BOND DISORDER AND THE APPARENT PARAMETERS OF THE E MODEL

1. Premises and conventions

An oxide film contains many bonds whose breaking leads to dielectric failure. In the E model a bond with enthalpy h and effective dipole q breaks in the field E at the rate

k = k₀ exp[−β(h − qE)], β = 1/(k_B T). (1)

Here k_B is Boltzmann's constant, T the absolute temperature and E ≥ 0 the magnitude of the oxide field. The dipole q is the component along the field and includes the local-field factor. It counts as positive when the field lowers the barrier. The derivation rests on five premises.

(a) Each bond breaks independently and irreversibly, with a rate that is constant in time under constant E and T.

(b) All bonds experience the same E and T and have the same prefactor k₀.

(c) Over the population of bonds, h and q are independent Gaussian variables. Their means are H and p, and their standard deviations are σ_H > 0 and σ_p. Each bond keeps its own h and q throughout the stress.

(d) The quantities k₀, H, p, σ_H and σ_p depend on neither T nor E.

(e) Equation (1) is applied to the whole Gaussian population, including its tail of negative barriers. Section 3 gives the contribution of that tail.

Angle brackets ⟨…⟩ denote the average over the population. The barrier of a bond is Δ = h − qE. As a linear combination of independent Gaussian variables it is itself Gaussian, with mean and variance

Δ̄ = H − pE, σ² = σ_H² + E²σ_p². (2)

The two variances add because h and q are independent. The factor E² appears because q enters Δ multiplied by −E.

2. The mean rate

The average of an exponential of a Gaussian variable is needed first. Let X have mean m and standard deviation s, and write X = m + sz, where z has the density exp(−z²/2)/√(2π). For any real c,

⟨exp(cX)⟩ = exp(cm) ∫ exp(csz − z²/2) dz/√(2π),

with the integral taken over all real z. Completing the square gives

csz − z²/2 = −(z − cs)²/2 + c²s²/2.

The shifted Gaussian integrates to one, so that

⟨exp(cX)⟩ = exp(cm + c²s²/2). (3)

Independence of h and q factorises the average of equation (1):

⟨k⟩/k₀ = ⟨exp(−βh)⟩ ⟨exp(βEq)⟩.

Equation (3) with c = −β gives the first factor, exp(−βH + β²σ_H²/2). With c = βE it gives the second, exp(βEp + β²E²σ_p²/2). Their product yields

ln(⟨k⟩/k₀) = −β(H − pE) + β²(σ_H² + E²σ_p²)/2. (4)

Both disorder terms are non-negative, because an exponential average gives more weight to weak bonds than to strong ones. The mean rate therefore exceeds the rate of a bond with the mean barrier by the factor exp(β²σ²/2).

3. Which bonds carry the mean rate

The share of ⟨k⟩ contributed by barriers near Δ is proportional to the population density times the rate:

exp[−(Δ − Δ̄)²/(2σ²)] exp(−βΔ).

Completing the square in Δ turns this product into a constant times

exp[−(Δ − Δ̄ + βσ²)²/(2σ²)].

The rate-weighted barriers are thus Gaussian with the same standard deviation σ, but their mean is lowered to Δ̄ − βσ². The same step for the separate variables gives the rate-weighted means

h: H − βσ_H²,
q: p + βEσ_p². (5)

The bonds that carry the rate have, on average, a lower enthalpy and, for E > 0 and σ_p > 0, a larger dipole than the population.

The rate-weighted distribution also gives the share of ⟨k⟩ that comes from negative barriers. It is the probability that a Gaussian variable of mean Δ̄ − βσ² and standard deviation σ lies below zero:

S = ½ erfc[(Δ̄ − βσ²)/(σ√2)]. (6)

4. Apparent activation energy and field acceleration

The apparent activation energy A is the negative slope of ln⟨k⟩ against β at fixed field. The apparent field acceleration γ is the slope of ln⟨k⟩ against E at fixed temperature:

A = −∂ln⟨k⟩/∂β, γ = ∂ln⟨k⟩/∂E.

By premise (d), differentiation of equation (4) acts on the explicit β and E alone. The result is

A = H − pE − (σ_H² + E²σ_p²)/(k_B T), (7)

γ = [p + Eσ_p²/(k_B T)]/(k_B T). (8)

The disorder term in equation (4) carries the factor ½, while that in equation (7) does not, because the derivative of β²/2 is β. The activation energy consequently differs from −k_B T ln(⟨k⟩/k₀), which equals Δ̄ − βσ²/2. Comparison with equation (5) identifies A as the rate-weighted mean barrier and γ/β as the rate-weighted mean dipole.

5. The equivalent E model at one stress condition

An analyst who assumes identical bonds fits the data with

k_fit = k_a exp[−β(H_a − p_a E)]

and three constants k_a, H_a and p_a. At a chosen pair (β, E) these constants can be set so that ln k_fit has the same value and the same two slopes as ln⟨k⟩.

The field slope of ln k_fit is βp_a. Equating it to γ gives

p_a = p + βEσ_p². (9)

The negative slope of ln k_fit against β is H_a − p_a E. Equating it to A gives H_a = A + p_a E. In this sum the terms −βE²σ_p² and +βE²σ_p² cancel, as do −pE and +pE, which leaves

H_a = H − βσ_H². (10)

Equality of the values requires ln k_a = ln⟨k⟩ + βA. Insertion of equations (4) and (7) gives

ln(k_a/k₀) = −βΔ̄ + β²σ²/2 + βΔ̄ − β²σ² = −β²σ²/2. (11)

Enthalpy disorder thus lowers the apparent zero-field enthalpy, and dipole disorder raises the apparent dipole when E > 0. Both kinds of disorder lower the apparent prefactor. The three constants depend on the stress condition at which they were matched, although the underlying k₀, H and p do not.

6. Extrapolation away from the stress condition

Equation (4) is quadratic in E at fixed β. Its expansion about the stress field E therefore ends with the second-order term, and at another field E′

ln⟨k⟩(E′) = ln⟨k⟩(E) + γ(E)(E′ − E) + β²σ_p²(E′ − E)²/2. (12)

A straight line drawn with the slope γ(E) omits the last term, which is non-negative. The line underestimates the mean rate at E′. A time inversely proportional to ⟨k⟩ is then overestimated by the factor

exp[β²σ_p²(E′ − E)²/2]. (13)

The same argument applies to temperature at fixed field, because equation (4) is also quadratic in β. An Arrhenius line drawn at β and read at β′ overestimates such a time by exp[σ²(β′ − β)²/2].

The curvatures that cause these errors also determine the disorder. Differentiation of equations (7) and (8) gives

∂A/∂β = −σ², ∂γ/∂E = β²σ_p². (14)

The first relation supplies σ² and the second σ_p², and equation (2) then yields σ_H² = σ² − E²σ_p². The means follow from p = γ/β − βEσ_p² and H = A + pE + βσ².

A further relation tests the model. Differentiating equation (7) with respect to E gives

−∂A/∂E = p + 2βEσ_p². (15)

The dipole read from the field dependence of the activation energy exceeds the dipole γ/β read from the field acceleration by βEσ_p². Without dipole disorder the two readings agree.

7. From the mean rate to a failure time

Let failure be the moment t_f at which the expected fraction of broken bonds reaches a set value f, with 0 < f < 1. By premise (a) a bond of rate k is broken at time t with probability 1 − exp(−kt). The expected broken fraction is

F(t) = ⟨1 − exp(−kt)⟩. (16)

It rises continuously and strictly from 0 towards 1, so t_f exists and is unique.

For y ≥ 0 the inequalities 1 − y ≤ exp(−y) ≤ 1 hold. Integrating them from 0 to y gives

y − y²/2 ≤ 1 − exp(−y) ≤ y.

With y = kt, the average over the population is

⟨k⟩t − ⟨k²⟩t²/2 ≤ F(t) ≤ ⟨k⟩t. (17)

The second moment follows from equation (3) with c = −2β, applied to Δ:

⟨k²⟩ = k₀² exp(−2βΔ̄ + 2β²σ²).

Division by ⟨k⟩² = k₀² exp(−2βΔ̄ + β²σ²) leaves

M = ⟨k²⟩/⟨k⟩² = exp(β²σ²). (18)

The upper bound in (17) shows that F cannot reach f before ⟨k⟩t = f. The lower bound, written with x = ⟨k⟩t, is x − Mx²/2. If 2fM ≤ 1, it reaches f at the smaller root of Mx²/2 − x + f = 0. By that time F has reached f as well. The failure time therefore satisfies

f/⟨k⟩ ≤ t_f ≤ [1 − √(1 − 2fM)]/(M⟨k⟩). (19)

As fM tends to zero, the ratio of the two bounds tends to one, since 1 − √(1 − 2fM) = fM + O((fM)²). In this limit t_f approaches f/⟨k⟩.

8. Activation energy of the failure time

Bounds on t_f do not by themselves bound its slope, so the slope needs its own derivation. At fixed E and f, F stays equal to f while β changes. Implicit differentiation gives

d ln t_f/dβ = −(∂F/∂β)/(t ∂F/∂t), taken at t = t_f.

The derivatives may be taken inside the average, because the Gaussian density keeps the products of powers of Δ and exponentials of Δ integrable. From ∂k/∂β = −Δk follow

∂F/∂β = −⟨Δkt exp(−kt)⟩, t ∂F/∂t = ⟨kt exp(−kt)⟩.

The apparent activation energy of the failure time is therefore

A_f = B(t_f), B(t) = ⟨Δk exp(−kt)⟩/⟨k exp(−kt)⟩. (20)

It is a mean barrier with the weight k exp(−kt), which counts the bonds that are breaking at time t. As t tends to zero, this weight tends to k and is bounded by k. Since |Δ|k has a finite average, dominated convergence gives B(0) = A. At fixed β and E, t_f tends to zero with f, and A_f then tends to the value in equation (7).

The sign of the correction at finite f follows from the time derivative of B:

dB/dt = −Cov_t(Δ, k),

where Cov_t is the covariance under the weight k exp(−kt). For two independent draws (Δ, k) and (Δ′, k′) from this weighted population, the covariance equals half the mean of (Δ − Δ′)(k − k′). Because k decreases with Δ, this product is never positive, and it is negative whenever Δ ≠ Δ′. Hence B rises with time. The weakest bonds are used up first, and A_f lies above A. Since B is monotonic, its values at the two bounds of (19) enclose A_f.

The field acceleration of the failure time follows in the same way. With ∂k/∂E = βqk, the slope −∂ln t_f/∂E is β times the mean of q under the weight k exp(−kt). This weight depends on Δ alone. The variables q and Δ are jointly Gaussian with covariance −Eσ_p², so the mean of q at given Δ is p − (Eσ_p²/σ²)(Δ − Δ̄). Averaging over the weight gives

−∂ln t_f/∂E = β[p − (Eσ_p²/σ²)(A_f − Δ̄)]. (21)

For f tending to zero, A_f − Δ̄ tends to −βσ², and equation (21) reduces to equation (8).

9. Numerical illustration: a model of thermal SiO₂ at 125 °C

The model film has the enthalpy spread σ_H = 0.1 eV and is held at T = 398.15 K, where k_B T = 34.3 meV. The remaining parameters are assumed: H = 2.8 eV, p/e = 1 nm, σ_p/e = 0.05 nm, E = 0.8 V/nm, k₀ = 10¹³ s⁻¹ and f = 10⁻⁶, where e is the elementary charge. The results belong to this model film.

The field lowers the mean barrier by pE = 0.800 eV to Δ̄ = 2 eV. The dipole spread contributes Eσ_p = 0.0400 eV, and equation (2) gives the total spread σ = 0.108 eV. In units of k_B T this is βσ = 3.14.

The disorder multiplies the mean rate by exp(β²σ²/2) = 138, and equation (4) gives ⟨k⟩ = 6.67 × 10⁻¹¹ s⁻¹. By equation (6), negative barriers contribute the share S = 5.1 × 10⁻⁵⁴ of this rate.

The apparent parameters are:

Activation energy, equation (7): A = 1.66 eV
Field acceleration, equation (8): γ = 30.8 nm/V
Apparent dipole, equation (9): p_a/e = 1.06 nm
Apparent zero-field enthalpy, equation (10): H_a = 2.51 eV
Apparent prefactor, equation (11): k_a = 7.25 × 10¹⁰ s⁻¹

The activation energy lies 0.338 eV below the mean barrier. Of this shift, 0.291 eV comes from the enthalpy spread and 0.0466 eV from the dipole spread.

The bonds that carry the mean rate come from the lower tail of the population: the rate-weighted distribution of barriers has the same width as that of all bonds, but is centred on A instead of Δ̄. Both normalised densities are drawn against the barrier Δ for the model film at T = 398.15 K and E = 0.8 V/nm, with the total spread σ = 0.108 eV.

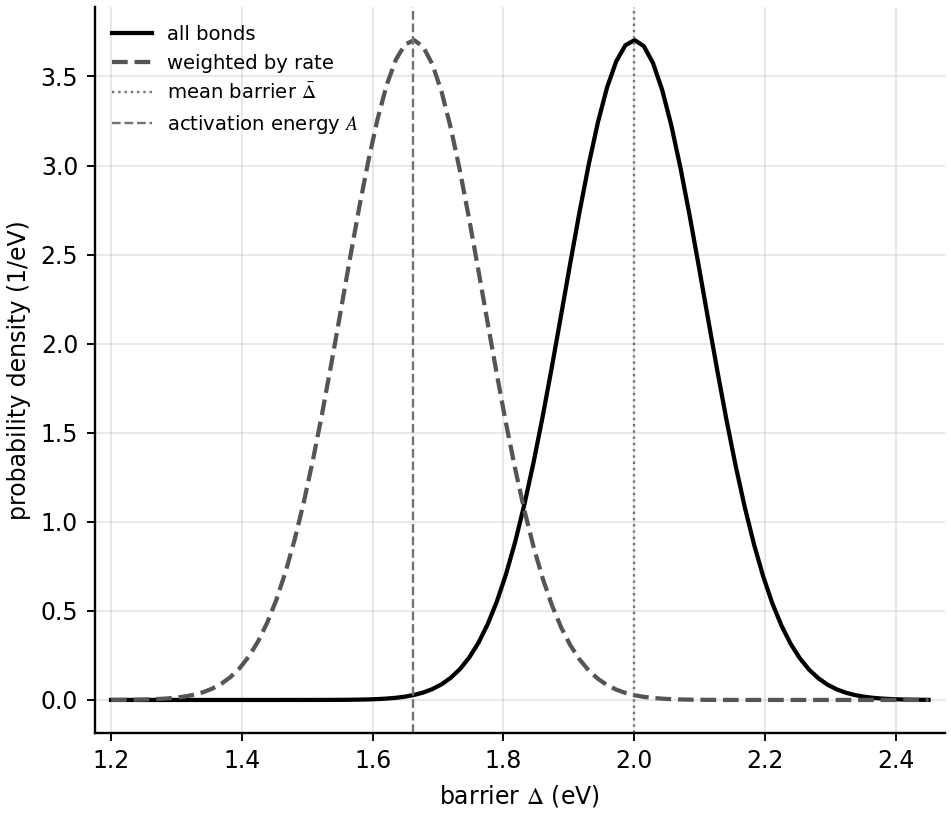

For the failure time, equation (18) gives M = 1.90 × 10⁴, so that 2fM = 0.0381 meets the condition for (19). The failure time lies between 1.500 × 10⁴ s and 1.515 × 10⁴ s. Evaluating B at these two times shows that A_f exceeds A by between 2.120 meV and 2.133 meV.

A straight line in E, drawn with the slope γ at 0.8 V/nm and read at an assumed operating field of 0.4 V/nm, overestimates f/⟨k⟩ by the factor 1.19 from equation (13).